## Damped harmonic oscillator lineshape

A probe particle (neutron, X-ray photon or electron) loses energy $\hbar\omega$ to a crystal in equilibrium at temperature $T$, so $\omega>0$ means energy loss and $\omega<0$ energy gain. The scattering is treated in the one-phonon approximation, at a fixed wavevector where a single mode contributes. The mode has a real, mass-weighted coordinate $Q$, and the intensity is proportional to

$$S(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle Q(t)Q(0)\rangle .$$

Instrumental broadening is left out. Fields vary as $e^{-i\omega t}$, self-energies are retarded and given as angular frequencies, and $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$ is used for both signs of $\omega$.

### Problem 1. From the self-energy to the response

A harmonic mode of frequency $\Omega_b$ has $Q=\sqrt{\hbar/2\Omega_b}\,A$ with $A=a+a^\dagger$. Its interaction with other phonons gives the self-energy

$$\Sigma(\omega)=\Delta-\frac{i\omega\Gamma}{\Omega_b},$$

with real constants $\Delta$ and $\Gamma>0$. Find the susceptibility $\chi(\omega)$ of $Q$ to a force $F$ that enters the Hamiltonian as $-FQ$.

**Solution.** The retarded function $D(t)=-i\theta(t)\langle[A(t),A(0)]\rangle$ of the free mode has the transform $D_0=2\Omega_b/(\omega^2-\Omega_b^2)$. Dyson's equation $D^{-1}=D_0^{-1}-\Sigma$ gives

$$D(\omega)=\frac{2\Omega_b}{\omega^2-\Omega_b^2-2\Omega_b\Sigma(\omega)} .$$

The Kubo formula $\chi(t)=(i/\hbar)\theta(t)\langle[Q(t),Q(0)]\rangle$ means $\chi=-D/2\Omega_b$. With $\Omega_0^2=\Omega_b^2+2\Omega_b\Delta$, taken to be positive,

$$\chi(\omega)=\frac{1}{\Omega_0^2-\omega^2-2i\omega\Gamma}.$$

This is the response of $\ddot Q+2\Gamma\dot Q+\Omega_0^2Q=F$. A self-energy with damping linear in $\omega$ is therefore equivalent to viscous friction. The imaginary part is

$$\chi''(\omega)=\frac{2\omega\Gamma}{(\omega^2-\Omega_0^2)^2+4\omega^2\Gamma^2}.$$

### Problem 2. From the response to the scattered intensity

Express $S(\omega)$ through $\chi''(\omega)$.

**Solution.** The dissipative part of the Kubo formula is

$$\chi''(\omega)=\frac{1}{2\hbar}\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle[Q(t),Q(0)]\rangle=\frac{\pi}{\hbar}\,[S(\omega)-S(-\omega)],$$

because stationarity turns the transform of $\langle Q(0)Q(t)\rangle$ into $2\pi S(-\omega)$. Thermal equilibrium supplies detailed balance, $S(-\omega)=e^{-\hbar\omega/k_BT}S(\omega)$. Hence $S(\omega)\,(1-e^{-\hbar\omega/k_BT})=\hbar\chi''(\omega)/\pi$, and since $1/(1-e^{-\hbar\omega/k_BT})=n(\omega)+1$,

$$S(\omega)=\frac{\hbar}{2}\,[n(\omega)+1]\,\frac{4\omega\Gamma}{\pi\left[(\omega^2-\Omega_0^2)^2+4\omega^2\Gamma^2\right]} .$$

This is the damped harmonic oscillator lineshape. For $\omega<0$ both $\omega$ and $n(\omega)+1$ are negative, so $S$ stays positive.

### Problem 3. Two Lorentzians

Let $\Gamma<\Omega_0$. Write the lineshape as a difference of Lorentzians and check its weight for $\Gamma\to0$.

**Solution.** The poles of $\chi$ solve $\omega^2+2i\Gamma\omega-\Omega_0^2=0$, so they lie at

$$\omega=\pm\Omega_1-i\Gamma,\qquad \Omega_1=\sqrt{\Omega_0^2-\Gamma^2}.$$

Consider two Lorentzians centred at $\pm\Omega_1$. The product of their denominators is

$$[(\omega-\Omega_1)^2+\Gamma^2][(\omega+\Omega_1)^2+\Gamma^2]=(\omega^2+\Omega_0^2)^2-4\omega^2\Omega_1^2=(\omega^2-\Omega_0^2)^2+4\omega^2\Gamma^2 .$$

The difference of their numerators over this common denominator is $4\omega\Omega_1\Gamma$. Therefore

$$\frac{4\omega\Gamma}{\pi[(\omega^2-\Omega_0^2)^2+4\omega^2\Gamma^2]}=\frac{1}{\pi\Omega_1}\left[\frac{\Gamma}{(\omega-\Omega_1)^2+\Gamma^2}-\frac{\Gamma}{(\omega+\Omega_1)^2+\Gamma^2}\right].$$

Each Lorentzian has half width $\Gamma$ at half maximum. Note the prefactor $1/\Omega_1$, and that the Bose factor multiplies the whole difference.

Integrating the right-hand side over positive frequencies gives

$$\int_0^\infty\chi''(\omega)\,d\omega=\frac{1}{\Omega_1}\arctan\frac{\Omega_1}{\Gamma}\;\longrightarrow\;\frac{\pi}{2\Omega_0}\qquad(\Gamma\to0).$$

In this limit the weight gathers at $\Omega_0$, and the energy-loss line of $S$ has weight $\hbar[n(\Omega_0)+1]/2\Omega_0$. The golden rule gives the same weight for an undamped oscillator of frequency $\Omega_0$: the transition $m\to m+1$ has $|\langle m+1|Q|m\rangle|^2=\hbar(m+1)/2\Omega_0$, and the thermal mean of $m+1$ is $n(\Omega_0)+1$.

### Problem 4. When the classical peaks merge

For $\hbar|\omega|\ll k_BT$, find the positions of the maxima of $S$ and the integrated intensity of the classical spectrum.

**Solution.** Here $n(\omega)+1\to k_BT/\hbar\omega$, and

$$S_{\rm cl}(\omega)=\frac{k_BT}{\pi}\,\frac{2\Gamma}{(\omega^2-\Omega_0^2)^2+4\omega^2\Gamma^2}.$$

The numerator is constant, so the maxima are the minima of the denominator. With $y=\omega^2$, its derivative with respect to $y$ is $2(y-\Omega_0^2)+4\Gamma^2$, which vanishes at $y=\Omega_0^2-2\Gamma^2$. There are two cases:

- For $\Omega_0^2>2\Gamma^2$ there are two peaks, at $\omega=\pm\sqrt{\Omega_0^2-2\Gamma^2}$.
- For $\Omega_0^2\le2\Gamma^2$ the denominator grows with $y$ for all $y>0$, and there is one peak, at $\omega=0$.

The poles keep a real part until $\Gamma=\Omega_0$. In the interval $\Omega_0/\sqrt2\le\Gamma<\Omega_0$ the free motion still oscillates although the classical spectrum has a single maximum.

Since $S_{\rm cl}=k_BT\,\chi''/\pi\omega$, the Kramers–Kronig relation at zero frequency gives the integrated intensity:

$$\int_{-\infty}^{\infty}S_{\rm cl}\,d\omega=k_BT\,\chi(0)=\frac{k_BT}{\Omega_0^2}.$$

It does not depend on $\Gamma$.

### Problem 5. The overdamped central line

Let $\Gamma>\Omega_0$ in the classical spectrum. Find its components, the decay of the correlation function, and the half width for $\Gamma\gg\Omega_0$.

**Solution.** The poles now lie on the imaginary axis at $\omega=-i\gamma_\pm$, with

$$\gamma_\pm=\Gamma\pm\kappa,\qquad \kappa=\sqrt{\Gamma^2-\Omega_0^2},\qquad \gamma_+\gamma_-=\Omega_0^2 .$$

The denominator factorises into $(\omega^2+\gamma_-^2)(\omega^2+\gamma_+^2)$. As $\gamma_+^2-\gamma_-^2=4\Gamma\kappa$, partial fractions give

$$S_{\rm cl}(\omega)=\frac{k_BT}{2\pi\kappa}\left[\frac{1}{\omega^2+\gamma_-^2}-\frac{1}{\omega^2+\gamma_+^2}\right].$$

Both Lorentzians are centred at zero. The inverse transform is the classical correlation function

$$\langle Q(t)Q(0)\rangle=\frac{k_BT}{2\kappa}\left[\frac{e^{-\gamma_-|t|}}{\gamma_-}-\frac{e^{-\gamma_+|t|}}{\gamma_+}\right],$$

whose late decay has the time constant $1/\gamma_-$.

The half width $w$ at half maximum follows from setting the denominator equal to twice its value $\Omega_0^4$ at $\omega=0$:

$$w^4+2(2\Gamma^2-\Omega_0^2)w^2-\Omega_0^4=0 .$$

The positive root for $w^2$, with the square root moved to the denominator, is

$$w^2=\frac{\Omega_0^4}{\sqrt{(2\Gamma^2-\Omega_0^2)^2+\Omega_0^4}+2\Gamma^2-\Omega_0^2}.$$

This formula holds whenever the classical spectrum has a single peak, $\Omega_0^2\le2\Gamma^2$. For $\Gamma\gg\Omega_0$ its denominator tends to $4\Gamma^2$. Likewise $\gamma_-=\Omega_0^2/(\Gamma+\kappa)$ tends to $\Omega_0^2/2\Gamma$. Both give

$$w\to\gamma_-\to\frac{\Omega_0^2}{2\Gamma}.$$

Stronger damping thus narrows the central line.

### Problem 6. A tilt mode of CsPbBr₃

Consider a model of CsPbBr₃ on a cubic reference lattice. The coordinate $Q$ is a rotation of the PbBr₆ octahedra about a cube axis, with a sign that alternates from cell to cell along each cube axis. Twice its wavevector is a reciprocal lattice vector, so $Q$ can be taken real.

The temperature is 450 K, and the damping is assumed to be $\hbar\Gamma=$ 2 meV. Three versions of the model differ in restoring force, with assumed values $\hbar\Omega_0=$ 5 meV (A), 2.5 meV (B) and 1 meV (C). Classify the spectra, find their peaks and widths, and decide what the width of version C reveals about $\Omega_0$ and $\Gamma$.

**Solution.** Compare $\Omega_0^2$ with $2\Gamma^2$ and with $\Gamma^2$. The merging of the peaks occurs at $\hbar\Omega_0=\sqrt2\,\hbar\Gamma=$ 2.83 meV, and the poles become purely imaginary at $\hbar\Omega_0=\hbar\Gamma$. The results of Problems 3 to 5 give, with all energies in meV:

| Version | $\hbar\Omega_0$ | Real part of poles | Classical maxima | Half width $\hbar w$ of central line |
|---|---|---|---|---|
| A | 5 | ±4.58 | ±4.12 | none |
| B | 2.5 | ±1.50 | 0 | 2.18 |
| C | 1 | 0 | 0 | 0.267 |

**Version A** has two separate peaks. The thermal energy is $k_BT=$ 38.8 meV, and detailed balance makes the loss intensity at the classical peak energy 1.11 times the gain intensity at the opposite energy. The factor $\omega[n(\omega)+1]$ increases with $\omega$, so it moves the loss maximum upwards. Maximising the full $S(\omega)$ puts it at 4.15 meV, instead of the classical 4.12 meV.

**Version B** has a single classical maximum, yet its poles have a real part. A central peak alone therefore does not show that a tilt mode is overdamped.

$\hbar\Omega_0$ is varied at fixed $\hbar\Gamma=$ 2 meV, and the curves give the real part of the poles and the position of the classical maximum, each on the side $\omega\ge0$. As $\hbar\Omega_0$ decreases, the maximum reaches zero at 2.83 meV, but the real part of the poles does so only at 2 meV. Version B lies between these two marked values, where a single central maximum coexists with oscillating free motion.

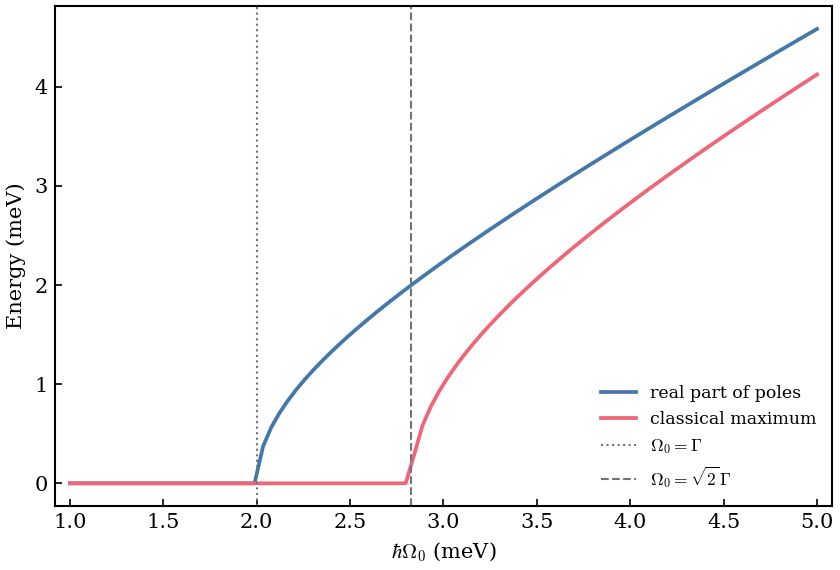

**Version C** is overdamped, with $\hbar\gamma_-=$ 0.268 meV and $\hbar\gamma_+=$ 3.73 meV. The tilt correlations decay at late times with $1/\gamma_-=$ 2.46 ps. The limiting formula $\hbar\Omega_0^2/2\Gamma$ gives a half width of 0.250 meV, which is 6.2% below the full value in the table.

At equal temperature and equal structure factor, the integrated classical intensity $k_BT/\Omega_0^2$ is 25 times larger in C than in A.

To see what the width of C determines, double both $\Omega_0^2$ and $\Gamma$. The limiting half width $\Omega_0^2/2\Gamma$ is unchanged, and the full half width moves from 0.267 meV to 0.258 meV. The integrated intensity, in contrast, falls by a factor of 2. In the strongly overdamped limit the width fixes the ratio $\Omega_0^2/\Gamma$ and not the two parameters separately. An intensity on an absolute scale, with $T$ and the structure factor known, supplies $\Omega_0^2$ through $k_BT/\Omega_0^2$, and the width then gives $\Gamma$.